# Brent-Kung prefix adder: cell count and depth

**Result.** For $n=2^m$ bits with $m\ge 2$, the Brent-Kung network forms all $n$ carry prefixes with

$$C=2n-2-\log_2 n \quad\text{cells, in logical depth}\quad D=2\log_2 n-2 .$$

For the 16-bit adder of a low-power signal processor: 26 cells, depth 6.

## 1. Conventions

**Inputs.** Bits are numbered $1,\dots,n$ from the least significant. Operand bits $a_i,b_i$ give

$$x_i=(g_i,p_i),\qquad g_i=a_ib_i,\qquad p_i=a_i\oplus b_i .$$

**Cell.** One cell combines two adjacent groups of bits, the more significant group on the left:

$$(g,p)\circ(g',p')=(g\vee p\,g',\;p\,p').$$

The operation is associative. Both bracketings of three pairs give generate part $g_1\vee p_1g_2\vee p_1p_2g_3$ and propagate part $p_1p_2p_3$.

**Prefixes.** The target is

$$P_i=x_i\circ x_{i-1}\circ\dots\circ x_1,\qquad i=1,\dots,n .$$

With zero carry-in, the generate part of $P_i$ is the carry out of bit $i$.

**Time and depth.** All $x_i$ are ready at time 0. A cell finishes one unit after its later operand. Depth is the latest finishing time among the $P_i$. Formation of the $x_i$ and the final sum gates are not counted.

**Network.** Let $v(i)$ be the exponent of the largest power of 2 that divides $i$. There are two kinds of cell.

- *Block cells.* Set $B_0(i)=x_i$. For $1\le k\le m$ and every $i\le n$ divisible by $2^k$,
$$B_k(i)=B_{k-1}(i)\circ B_{k-1}(i-2^{k-1}).$$
 $B_k(i)$ covers the $2^k$ bits that end at bit $i$.
- *Prefix cells.* For every $i\le n$ that is not a power of 2,
$$P_i=B_{v(i)}(i)\circ P_{i-2^{v(i)}} .$$

If $i=2^a$, then $P_i=B_a(i)$ is already a block, and no prefix cell is needed. In the other case the block covers the top $2^{v(i)}$ bits and the earlier prefix covers the rest, so $P_i$ is correct.

No product is formed twice. Different block cells cover different bit ranges. A prefix cell covers bits 1 to $i$ with $i$ not a power of 2, whereas the length of a block is a power of 2.

## 2. First derivation: binary digits, column by column

Assign each cell to the column $i$ of its most significant bit.

**Cells in column $i$.** Block cells exist for $k=1,\dots,v(i)$. One prefix cell is added unless $i$ is a power of 2. Hence

$$c(i)=v(i)+\begin{cases}0,& i \text{ a power of 2}\\ 1,&\text{otherwise.}\end{cases}$$

**Sum of the block cells.** Exactly $2^{m-k}$ of the numbers $1,\dots,n$ are divisible by $2^k$. Each contributes one block cell of order $k$, so

$$\sum_{i=1}^{n}v(i)=\sum_{k=1}^{m}2^{m-k}=2^m-1=n-1 .$$

**Sum of the prefix cells.** The powers of 2 from 1 to $n$ are $2^0,\dots,2^m$, which is $m+1$ numbers. The other $n-m-1$ columns have one prefix cell each.

**Total.**

$$C=(n-1)+(n-m-1)=2n-2-m .$$

**Finishing time of a block.** Both operands of $B_k(i)$ are blocks of order $k-1$. By induction on $k$, $B_k(i)$ is ready at time $k$.

**Finishing time of a prefix.** Write

$$i=2^{a_1}+2^{a_2}+\dots+2^{a_r},\qquad a_1>a_2>\dots>a_r\ge 0 .$$

Here $r$ is the number of ones in the binary form of $i$, and $v(i)=a_r$. Claim:

$$T(i)=a_1+r-1 .$$

Induction on $r$:

- $r=1$: $P_i$ is a block of order $a_1$, ready at time $a_1$.
- $r\ge2$: the earlier prefix has index $i-2^{a_r}$, which has $r-1$ ones and the same $a_1$. It is ready at $a_1+r-2$. The block is ready at $a_r<a_1\le a_1+r-2$. The prefix is therefore the later operand, and $T(i)=1+(a_1+r-2)=a_1+r-1$.

**Maximum.**

- For $i=n$: $a_1=m$ and $r=1$, so $T(n)=m$.
- For $i<n$: $a_1\le m-1$. There are at most $a_1+1$ ones, so $T(i)\le 2a_1\le 2m-2$.
- For $i=n-1$ all $m$ digits are ones. Then $a_1=m-1$, $r=m$, and $T(n-1)=2m-2$. The bound is reached.

Since $m\ge2$ gives $2m-2\ge m$,

$$D=2m-2 .$$

The slowest carry is that of bit $n-1$; for $m>2$ it arrives later than the carry out of bit $n$.

When does each carry of the 16-bit adder arrive? The plot shows the finishing time $T(i)$ of every prefix, with all inputs ready at time 0 and unit delay per cell. Prefixes at powers of 2 lie on the curve $\log_2 i$, all others lie above it, and only bit $n-1$ reaches the depth $D$.

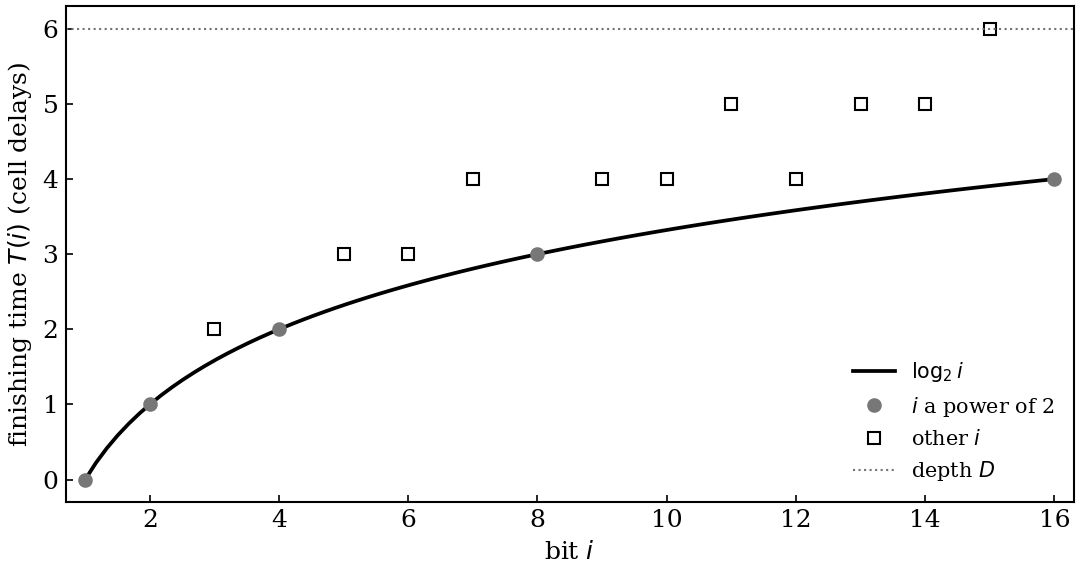

## 3. Second derivation: folding the network in half

Let $N_m$ be the network for $2^m$ inputs. It contains $N_{m-1}$.

**Fold.** The block cells of order 1 form the pairs

$$y_j=x_{2j}\circ x_{2j-1},\qquad j=1,\dots,n/2 .$$

Consider the remaining cells in even columns $i=2j$. Three facts hold:

- $v(2j)=v(j)+1$;
- $2j$ is a power of 2 exactly when $j$ is one, for $j\ge1$;
- a block of $2^k$ inputs $x$ that ends at $2j$ is a block of $2^{k-1}$ inputs $y$ that ends at $j$.

With these replacements the defining rules of $N_m$ in even columns become the rules of $N_{m-1}$ on $y_1,\dots,y_{n/2}$. Its $j$-th prefix is $P_{2j}$.

In odd columns $v(i)=0$, so there are no block cells. Column 1 needs no cell. Each of the columns $i=3,5,\dots,n-1$ has one *fill cell*

$$P_i=x_i\circ P_{i-1}.$$

There are $n/2-1$ of them.

**Count.** The pair cells, the inner network and the fill cells give

$$C_m=\frac n2+C_{m-1}+\Bigl(\frac n2-1\Bigr)=C_{m-1}+2^m-1,\qquad C_0=0 .$$

Summing the increments,

$$C_m=\sum_{k=1}^{m}(2^k-1)=(2^{m+1}-2)-m=2n-2-\log_2 n .$$

**Depth needs two recurrences.** Let $L_m$ be the finishing time of the last prefix $P_n$, and $E_m$ the latest finishing time among $P_1,\dots,P_{n-1}$.

All $y_j$ are ready at time 1. Every time inside the inner network is therefore its own value plus 1.

*Last prefix.* $P_n$ is the last prefix of the inner network:

$$L_m=L_{m-1}+1,\quad L_0=0\quad\Rightarrow\quad L_m=m .$$

*Earlier prefixes.* Take $m\ge2$. The fill cells use $P_2,P_4,\dots,P_{n-2}$. These are all the inner prefixes except the last, and the latest of them is ready at $E_{m-1}+1$. The fill cell that follows it finishes one unit later:

$$E_m=E_{m-1}+2,\qquad E_1=0 .$$

The start value holds because for two inputs the one earlier prefix is $P_1=x_1$. Hence $E_m=2(m-1)$, and

$$D_m=\max(L_m,E_m)=\max(m,\,2m-2)=2m-2\qquad(m\ge2).$$

**Why not $2m-1$?** The single recurrence $D_m=D_{m-1}+2$ with $D_1=1$ would give $2m-1$. It treats the last inner prefix as the operand of a fill cell. No fill cell uses it, because column $n+1$ does not exist.

The same count appears if the network is drawn with $m$ rows of block cells followed by $m-1$ rows of prefix cells. That drawing has $2m-1$ rows. The last block cell, which forms $P_n$, and the first prefix cell, which forms $P_{3n/4}$, both finish at time $m$. They depend on each other in neither direction, so two rows share one time step.

## 4. The 16-bit adder

Here $m=4$. The count is 15 block cells plus 11 prefix cells, 26 in all.

One longest path runs through

$$P_{n/2}\to P_{3n/4}\to P_{7n/8}\to P_{n-1},$$

with finishing times 3, 4, 5 and 6.

**Cells per time step.** At time $t\le m$, $2^{m-t}$ block cells finish. A prefix cell with leading exponent $a$ finishes at $t$ if $t-a$ of the $a$ lower digits are ones, with $t-a\ge1$. The number of such cells is

$$f_t=\sum_{a=1}^{\min(m-1,\,t-1)}\binom{a}{t-a}.$$

| Time $t$ | Block cells | Prefix cells |
|---|---|---|
| 1 | 8 | 0 |
| 2 | 4 | 1 |
| 3 | 2 | 2 |
| 4 | 1 | 4 |
| 5 | 0 | 3 |
| 6 | 0 | 1 |

**Energy against delay in a simple model.** Let every cell take the same energy $e$ per addition and the same delay $\tau$. Compare with the serial chain $P_i=x_i\circ P_{i-1}$, which has $n-1$ cells and depth $n-1$.

| Network | Energy / $e$ | Delay / $\tau$ | Product / $(e\tau)$ |
|---|---|---|---|
| Serial chain | 15 | 15 | 225 |
| Brent-Kung | 26 | 6 | 156 |

In this model the Brent-Kung network takes 1.73 times the energy and 0.40 times the delay of the chain. Its energy-delay product is the lower of the two.

## 5. What each route assumes

**Both routes**

- $n=2^m$, and the network is the one defined in section 1.
- The cell operation is associative. Commutativity is not used.
- All inputs arrive together and every cell has unit delay. Fan-out and wire length do not enter.
- $m\ge2$ is needed for the depth alone. For $m=1$ the count formula gives the correct single cell, but the depth is 1, not $2m-2=0$.

**First route: binary digits**

- Every column index has a unique binary expansion.
- Block times are known before prefix times, so that the later operand can be identified.
- No relation between networks of different size is used. The route gives the arrival time of every carry, not just the latest.

**Second route: folding**

- The even columns of $N_m$, after pairing, are exactly $N_{m-1}$.
- The pairs $y_j$ arrive together, so the inner network is delayed as a whole by one unit.
- The last prefix is tracked separately from the others. The start values are $C_0=0$, $L_0=0$ and $E_1=0$.
- No binary expansion is needed.